\section*{Residual pad compression under repeated wafer passes}

A point of a rotating polishing pad is loaded once per platen turn, while it passes under the wafer, and is unloaded for the rest of the turn. If part of its response is delayed, the point returns to the wafer still compressed. On this page we derive that residual compression, the number of turns over which it builds up, and its dependence on the platen speed.

\subsection*{Premises and conventions}

\begin{enumerate}
\item We follow one column of pad material of unloaded thickness $h$. The column deforms uniformly through its thickness and independently of its neighbours. Stress $\sigma$ and strain $\varepsilon$ are positive in compression. Strains are taken as small, and the loss of thickness is $h\varepsilon$.
\item The column consists of an instantaneous spring of modulus $E_0$ in series with a Kelvin--Voigt element, which is a spring of modulus $E_1$ in parallel with a dashpot of viscosity $\eta$. These three parameters are positive and constant in time. The model has no inertia and no permanent deformation.
\item The stress is prescribed. In each turn it equals a constant $S>0$ for a time $t_1>0$ and is zero for a time $t_2>0$. The period of rotation is $P=t_1+t_2$, and the loaded fraction of the turn is $\phi=t_1/P$, so that $0<\phi<1$.
\item The first pass begins at $t=0$. A pad is called rested if its Kelvin--Voigt element is unstrained at that moment.
\end{enumerate}

With $n=0,1,2,\dots$ counting the completed turns, the load history is
\begin{equation}
\sigma(t)=
\begin{cases}
S, & nP<t<nP+t_1,\\
0, & nP+t_1<t<(n+1)P.
\end{cases}
\label{eq:load}
\end{equation}
The results below hold under these premises for any ratio of $t_1$ and $t_2$ to the response time of the pad.

\subsection*{Equation for the delayed strain}

Elements in series carry the same stress, and their strains add. Writing $\varepsilon_1$ for the strain of the Kelvin--Voigt element, which we call the delayed strain, we have
\begin{equation}
\varepsilon=\frac{\sigma}{E_0}+\varepsilon_1 .
\label{eq:total}
\end{equation}
Inside the Kelvin--Voigt element the spring and the dashpot share the strain $\varepsilon_1$, and their stresses add: $\sigma=E_1\varepsilon_1+\eta\,\mathrm{d}\varepsilon_1/\mathrm{d}t$. Division by $E_1$ gives
\begin{equation}
T\frac{\mathrm{d}\varepsilon_1}{\mathrm{d}t}+\varepsilon_1=\frac{\sigma(t)}{E_1},
\qquad T=\frac{\eta}{E_1},
\label{eq:ode}
\end{equation}
where $T$ is the retardation time. A jump in $\varepsilon_1$ would require an infinite stress in the dashpot. The stress \eqref{eq:load} is bounded, so $\varepsilon_1$ is continuous when the load is switched on or off, while the instantaneous strain jumps by $S/E_0$.

Multiplying \eqref{eq:ode} by $e^{t/T}/T$ turns its left side into the derivative of $\varepsilon_1e^{t/T}$. Integration from any starting time $t_0$ then yields
\begin{equation}
\varepsilon_1(t)=\varepsilon_1(t_0)\,e^{-(t-t_0)/T}
+\frac{1}{E_1T}\int_{t_0}^{t}\sigma(t')\,e^{-(t-t')/T}\,\mathrm{d}t' .
\label{eq:general}
\end{equation}
Under a stress $S$ held indefinitely, this solution tends to the fully developed delayed strain
\begin{equation}
\varepsilon_\infty=\frac{S}{E_1}.
\end{equation}

\subsection*{One turn of the platen}

Let $r_n=\varepsilon_1(nP)$ be the delayed strain after $n$ complete turns. Just before reloading the stress is zero, so by \eqref{eq:total} $r_n$ is also the total strain at that moment. We call it the residual strain. Let $p_n=\varepsilon_1(nP+t_1)$ be the delayed strain at the end of the pass that follows. Define the decay factors
\begin{equation}
a=e^{-t_1/T},\qquad b=e^{-t_2/T},\qquad q=ab=e^{-P/T},
\end{equation}
each of which lies strictly between 0 and 1.

During the pass we apply \eqref{eq:general} with $t_0=nP$ and $\sigma=S$. At a time $\tau$ after the start of the pass the integral term equals $\varepsilon_\infty(1-e^{-\tau/T})$, so
\begin{equation}
\varepsilon_1(nP+\tau)=\varepsilon_\infty+(r_n-\varepsilon_\infty)\,e^{-\tau/T},
\qquad 0\le\tau\le t_1 .
\label{eq:loaded}
\end{equation}
Setting $\tau=t_1$ gives
\begin{equation}
p_n=a\,r_n+(1-a)\,\varepsilon_\infty .
\label{eq:peakn}
\end{equation}
By continuity, the unloaded interval starts from $p_n$. The integral term in \eqref{eq:general} now vanishes, and with $\tau$ measured from the end of the pass,
\begin{equation}
\varepsilon_1(nP+t_1+\tau)=p_n\,e^{-\tau/T},
\qquad 0\le\tau\le t_2 .
\label{eq:unloaded}
\end{equation}
Setting $\tau=t_2$ gives $r_{n+1}=b\,p_n$. Inserting \eqref{eq:peakn}, we obtain the map from one turn to the next:
\begin{equation}
r_{n+1}=q\,r_n+(1-a)\,b\,\varepsilon_\infty .
\label{eq:map}
\end{equation}
The first term is what survives of the earlier residual strain, and the second is what the latest pass adds.

\subsection*{The periodic residual strain}

By \eqref{eq:loaded}--\eqref{eq:unloaded}, the value $r_n$ fixes the strain throughout the following turn. The response is therefore periodic with period $P$ if and only if $r_{n+1}=r_n=r_*$. With this condition \eqref{eq:map} becomes $(1-q)\,r_*=(1-a)\,b\,\varepsilon_\infty$. Since $q<1$, there is a single solution, and it is the periodic strain left just before reloading:
\begin{equation}
\boxed{\;r_*=\frac{S}{E_1}\,
\frac{\left(1-e^{-t_1/T}\right)e^{-t_2/T}}{1-e^{-(t_1+t_2)/T}}\;}
\label{eq:result}
\end{equation}
It is proportional to $S$ and does not contain $E_0$.

To show that the pad reaches this state, subtract the equation for $r_*$ from \eqref{eq:map}. The constant term cancels, leaving $r_{n+1}-r_*=q\,(r_n-r_*)$, and induction on $n$ gives
\begin{equation}
r_n=r_*+(r_0-r_*)\,q^n .
\end{equation}
Because $q^n\to0$, every initial strain $r_0$ leads to the same periodic state. For a rested pad $r_0=0$, and
\begin{equation}
r_n=r_*\left(1-e^{-nP/T}\right).
\label{eq:buildup}
\end{equation}
The relative shortfall $(r_*-r_n)/r_*$ is then at most a chosen tolerance $\delta$, with $0<\delta<1$, once
\begin{equation}
n\ge\frac{T}{P}\,\ln\frac{1}{\delta}.
\label{eq:turns}
\end{equation}
Apart from rounding up to a whole turn, the build-up thus takes the time $T\ln(1/\delta)$, whatever the stress and the loaded fraction.

The factors in \eqref{eq:result} can be read off from a sum over passes. One pass on a rested pad leaves $r_1=(1-a)\,b\,\varepsilon_\infty$: the strain creeps to the fraction $1-a$ of $\varepsilon_\infty$, and the fraction $b$ of that survives the unloaded interval. Equation \eqref{eq:general} is linear in the stress, so the contributions of successive passes add, and a pass made $k$ turns before the latest has decayed by a further factor $q^k$. The geometric series gives
\begin{equation}
r_*=r_1\sum_{k=0}^{\infty}q^k=\frac{r_1}{1-q}.
\label{eq:sum}
\end{equation}
The denominator of \eqref{eq:result} therefore accounts for the accumulation of all earlier passes.

\subsection*{Peak, ripple and mean}

In the periodic state the delayed strain at the end of a pass is $p_*=r_*/b$. This value and the ripple $p_*-r_*$ are
\begin{equation}
p_*=\varepsilon_\infty\frac{1-a}{1-q},
\qquad
p_*-r_*=\varepsilon_\infty\frac{(1-a)(1-b)}{1-q}.
\label{eq:ripple}
\end{equation}
From $q<a$ and $b<1$ it follows that $0<r_*<p_*<\varepsilon_\infty$. By \eqref{eq:loaded} and \eqref{eq:unloaded}, the delayed strain rises monotonically from $r_*$ to $p_*$ under the wafer and falls monotonically back to $r_*$ outside it. The largest total strain of the cycle is consequently $S/E_0+p_*$.

To find the mean, integrate \eqref{eq:ode} over one period. The derivative term contributes $T$ times the change of $\varepsilon_1$ over that period, which is zero in the periodic state. The right side contributes $\varepsilon_\infty t_1$. Division by $P$ gives
\begin{equation}
\bar\varepsilon_1=\frac{1}{P}\int_0^P\varepsilon_1\,\mathrm{d}t=\phi\,\varepsilon_\infty .
\label{eq:mean}
\end{equation}
The mean of a continuous, non-constant function lies strictly between its minimum and its maximum, so $r_*<\phi\,\varepsilon_\infty<p_*$.

\subsection*{Dependence on the platen speed}

Let a wafer of radius $R$ be the sole load on the pad, with its centre at a fixed distance $L>R$ from the platen axis. Consider a pad point at radius $\rho$, with $|\rho-L|<R$, and let $\psi$ be its angle from the line joining the axis to the wafer centre. By the law of cosines, its squared distance from the wafer centre is $\rho^2+L^2-2\rho L\cos\psi$. The point is loaded when this is less than $R^2$, that is, for $|\psi|<\theta$. At constant rotation rate the loaded fraction is $2\theta/(2\pi)$, so
\begin{equation}
\phi=\frac{\theta}{\pi},
\qquad
\cos\theta=\frac{\rho^2+L^2-R^2}{2\rho L}.
\label{eq:geometry}
\end{equation}
A change of platen speed therefore changes $x=P/T$ and leaves $\phi$ fixed. Multiplying the numerator and denominator of \eqref{eq:result} by $e^{P/T}$ expresses the result in these two variables:
\begin{equation}
\frac{r_*}{\varepsilon_\infty}=\frac{e^{\phi x}-1}{e^{x}-1}.
\label{eq:scaled}
\end{equation}
Its logarithmic derivative is
\begin{equation}
x\,\frac{\partial\ln r_*}{\partial x}=g(\phi x)-g(x),
\qquad g(u)=\frac{u}{1-e^{-u}} .
\end{equation}
The derivative $g'(u)=[1-(1+u)e^{-u}]/(1-e^{-u})^2$ is positive for $u>0$, because $e^u>1+u$. Hence $g(\phi x)<g(x)$, and $r_*$ decreases with $x$. A faster platen leaves a larger residual strain, although each pass is shorter.

For fast rotation, $x\ll1$, the numerator of \eqref{eq:scaled} is $\phi x\,(1+\phi x/2+\dots)$ and the denominator is $x\,(1+x/2+\dots)$. Their ratio gives
\begin{equation}
r_*=\phi\,\varepsilon_\infty\left[1-\frac{(1-\phi)\,x}{2}+O(x^2)\right].
\label{eq:fast}
\end{equation}
As $x\to0$ the residual strain approaches the mean \eqref{eq:mean}, which is the delayed strain that the time-averaged stress $\phi S$ would produce if held steadily. For slow rotation, $x\to\infty$ at fixed $\phi$, both $a$ and $q$ tend to zero. The ratio of $r_*$ to $\varepsilon_\infty e^{-t_2/T}$ then tends to 1, so the residual strain vanishes exponentially.

\subsection*{Numerical illustration: a slow felt subpad}

We model a felt subpad with the assumed parameters $T=10$~s, $E_1=1$~MPa, $E_0=2$~MPa and $h=1.2$~mm. The top pad is assumed to pass the wafer pressure to the subpad without spreading it. All values below belong to this model.

The wafer has radius $R=150$~mm, is centred at $L=200$~mm and presses with $S=30$~kPa. The platen turns with period $P=1$~s, so $x=0.10$. For a pad point that passes under the wafer centre, $\rho=L$, equation \eqref{eq:geometry} gives $\theta=0.769$~rad and $\phi=0.245$. The point is loaded for $t_1=0.245$~s and unloaded for $t_2=0.755$~s, and the decay factors are $a=0.9758$, $b=0.9273$ and $q=0.9048$.

A steady load would produce the delayed strain $\varepsilon_\infty=3\,\%$. Under repeated passes, \eqref{eq:result} gives
\begin{equation}
r_*=0.707\,\%,
\qquad
h\,r_*=8.48\ \mu\mathrm{m}.
\end{equation}
The first two terms of \eqref{eq:fast} reproduce this value to within one part in a thousand. Starting from a rested pad, the residual compression grows according to \eqref{eq:buildup}:

\begin{center}
\begin{tabular}{rcc}
\hline
Turns $n$ & $h\,r_n$ ($\mu$m) & $r_n/r_*$ \\
\hline
1 & 0.807 & 0.095 \\
2 & 1.54 & 0.181 \\
5 & 3.34 & 0.393 \\
10 & 5.36 & 0.632 \\
20 & 7.33 & 0.865 \\
\hline
\end{tabular}
\end{center}

For the tolerance $\delta=0.05$, condition \eqref{eq:turns} is first met after 30 turns. By \eqref{eq:sum}, the periodic residual compression is 10.5 times that left by a single pass.

In the periodic state the delayed compression has the mean $h\bar\varepsilon_1=8.81$~$\mu$m and the peak $h\,p_*=9.15$~$\mu$m. With the instantaneous part $hS/E_0=18$~$\mu$m, the subpad leaves the wafer compressed by 27.1~$\mu$m, a strain of $2.26\,\%$. The instantaneous part is recovered on unloading, and by \eqref{eq:ripple} a further 0.665~$\mu$m is recovered during the rest of the turn. The model subpad thus keeps $92.7\,\%$ of its peak delayed compression and meets the wafer again 8.48~$\mu$m thinner than when rested.

The period $P$ is varied in the figure at fixed $T=10$~s, $\phi=0.245$ and $h\varepsilon_\infty=36$~$\mu$m, to show how the platen speed sets the peak $h\,p_*$, the residual compression $h\,r_*$ and the part $h\,r_1$ left by a single pass. For $P\ll T$ the peak and the residual close in on the mean of 8.81~$\mu$m, and the residual is accumulated from many passes that each leave little. For $P\gg T$ only the latest pass matters, so $r_*$ merges with $r_1$ and falls to zero, while the peak rises to the steady-load value.

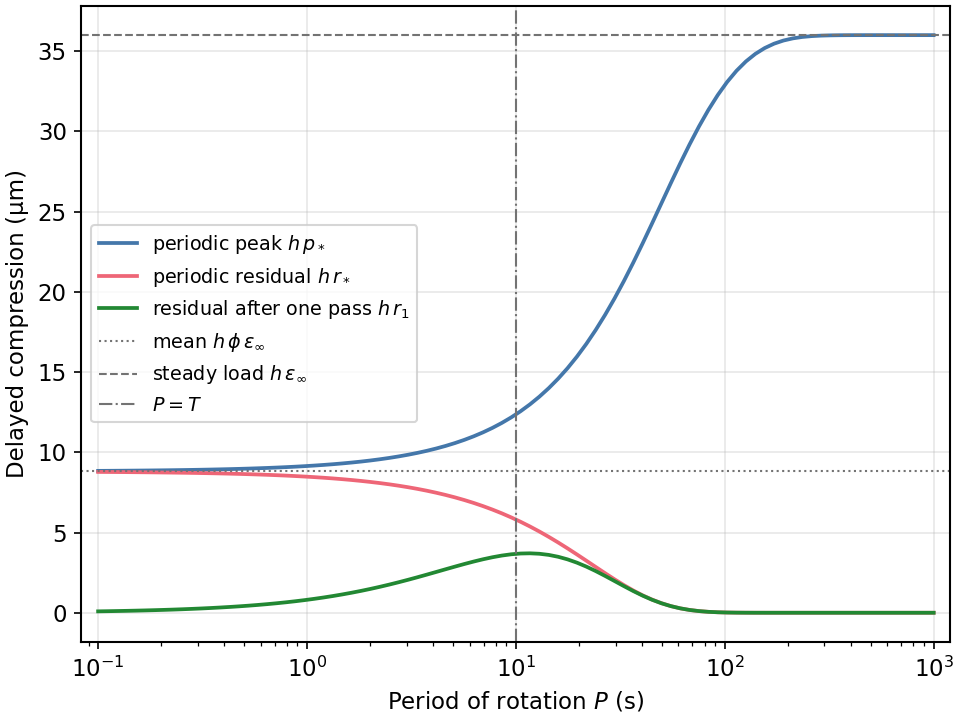

